# Where the curves cross, the two shortcuts don't agree

You took the crossing in panel (b) as the point where both shortcuts give the same defect level, so that either is safe. But the vertical axis shows distance from the hybrid level, without a sign. At the crossing, one shortcut puts the level too high and the other puts it too low by the same amount. Read the height of the crossing: that is the error you would make with either.

You can check this anywhere in (b) by adding the orange and purple heights. At a share of 0.4, they give about 0.55 + 0.12 = 0.67 eV, and you get the same sum at any other share. It is the gap between the dashed lines in (a). The hybrid level always lies between the two guesses, which never approach each other.

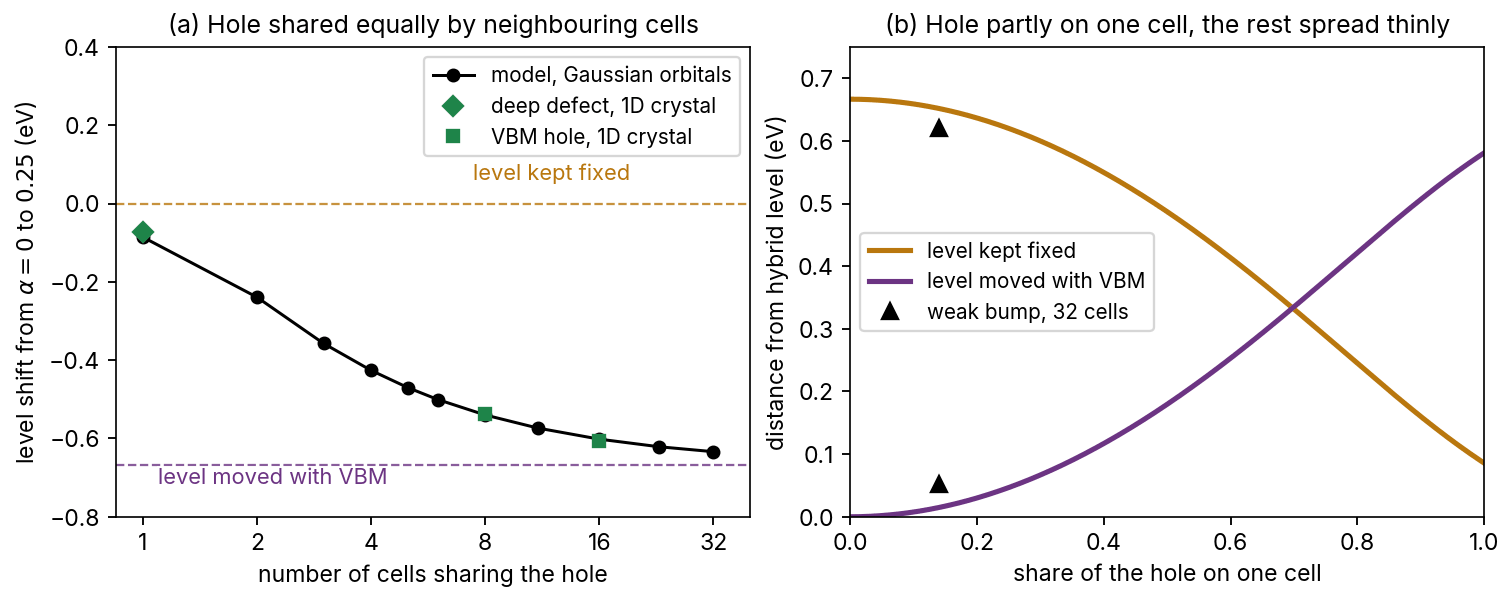

For context, this is a one-dimensional model crystal, not a real material. The level is the energy for removing one electron, measured from the average electrostatic potential, and $\alpha$ is the fraction of exact exchange: 0 for the semilocal functional, 0.25 for the hybrid. The black dots and the curves come from a simpler model with Gaussian orbitals.

## Why 0.7 isn't a general threshold either

Exact exchange pulls the level down with the valence-band maximum (VBM), but the hole's interaction with itself pushes it back up. For a small share on one cell, this push grows as the square of the share, so a thinly spread hole feels almost none of it.

Now compare two holes that each have half their weight on one cell:

- **Other half spread thinly, panel (b):** at 0.5 the purple curve is well below the orange one. Moving the level with the VBM is better.
- **Other half on the next cell, panel (a):** the dot at 2 cells is nearer the upper dashed line. Keeping the level fixed is better.

The share is the same, but the verdict is reversed. The purple curve tells you why. One half-hole pushes the level up by about 0.18 eV, so two give 0.36 eV, which would put the level at −0.67 + 0.36 = −0.31 eV. The dot is at about −0.24 eV. The remaining 0.07 eV comes from the interaction between the two halves.

To find the changeover for equal sharing, imagine a line midway between the dashed lines in (a) and see which two dots it passes between. Each cell there holds far less than 0.7 of the hole. What matters is how the whole hole is distributed, not just its largest piece.

## Which option to use

**Keep the level fixed** if the hole is compact in both functionals. It costs nothing beyond the semilocal level and an alignment of the average potentials. The green diamond shows how well this works for the deep defect here. The small remaining shift is not guaranteed to be as small in other systems.

**Move the level with the VBM** if the hole spreads over many cells in both functionals. Check this *after* removing the electron. The black triangles belong to a weak defect whose filled orbital is nearly as compact as the deep one's, yet only about 14% of the hole stays on the defect cell. The upper triangle is the error of keeping its level fixed, the lower one that of moving it.

**Calculate both charge states with the hybrid** if the hole is in between, or if the semilocal functional spreads a hole that the hybrid traps. This costs the most, but near the crossing both shortcuts miss by half the VBM shift. In the trapping case, a semilocal picture of the hole can't even tell you where you are on the horizontal axis.

So before choosing, plot the density difference between the two charge states in each functional, at the same geometry. For the hybrid, a smaller supercell can serve for this test, as long as it is big enough to tell a trapped hole from a spread one. If both plots show the hole on one site, try the first option; if both show it filling the supercell, the second. If they disagree, or you find yourself arguing about which it is, run the hybrid at full size.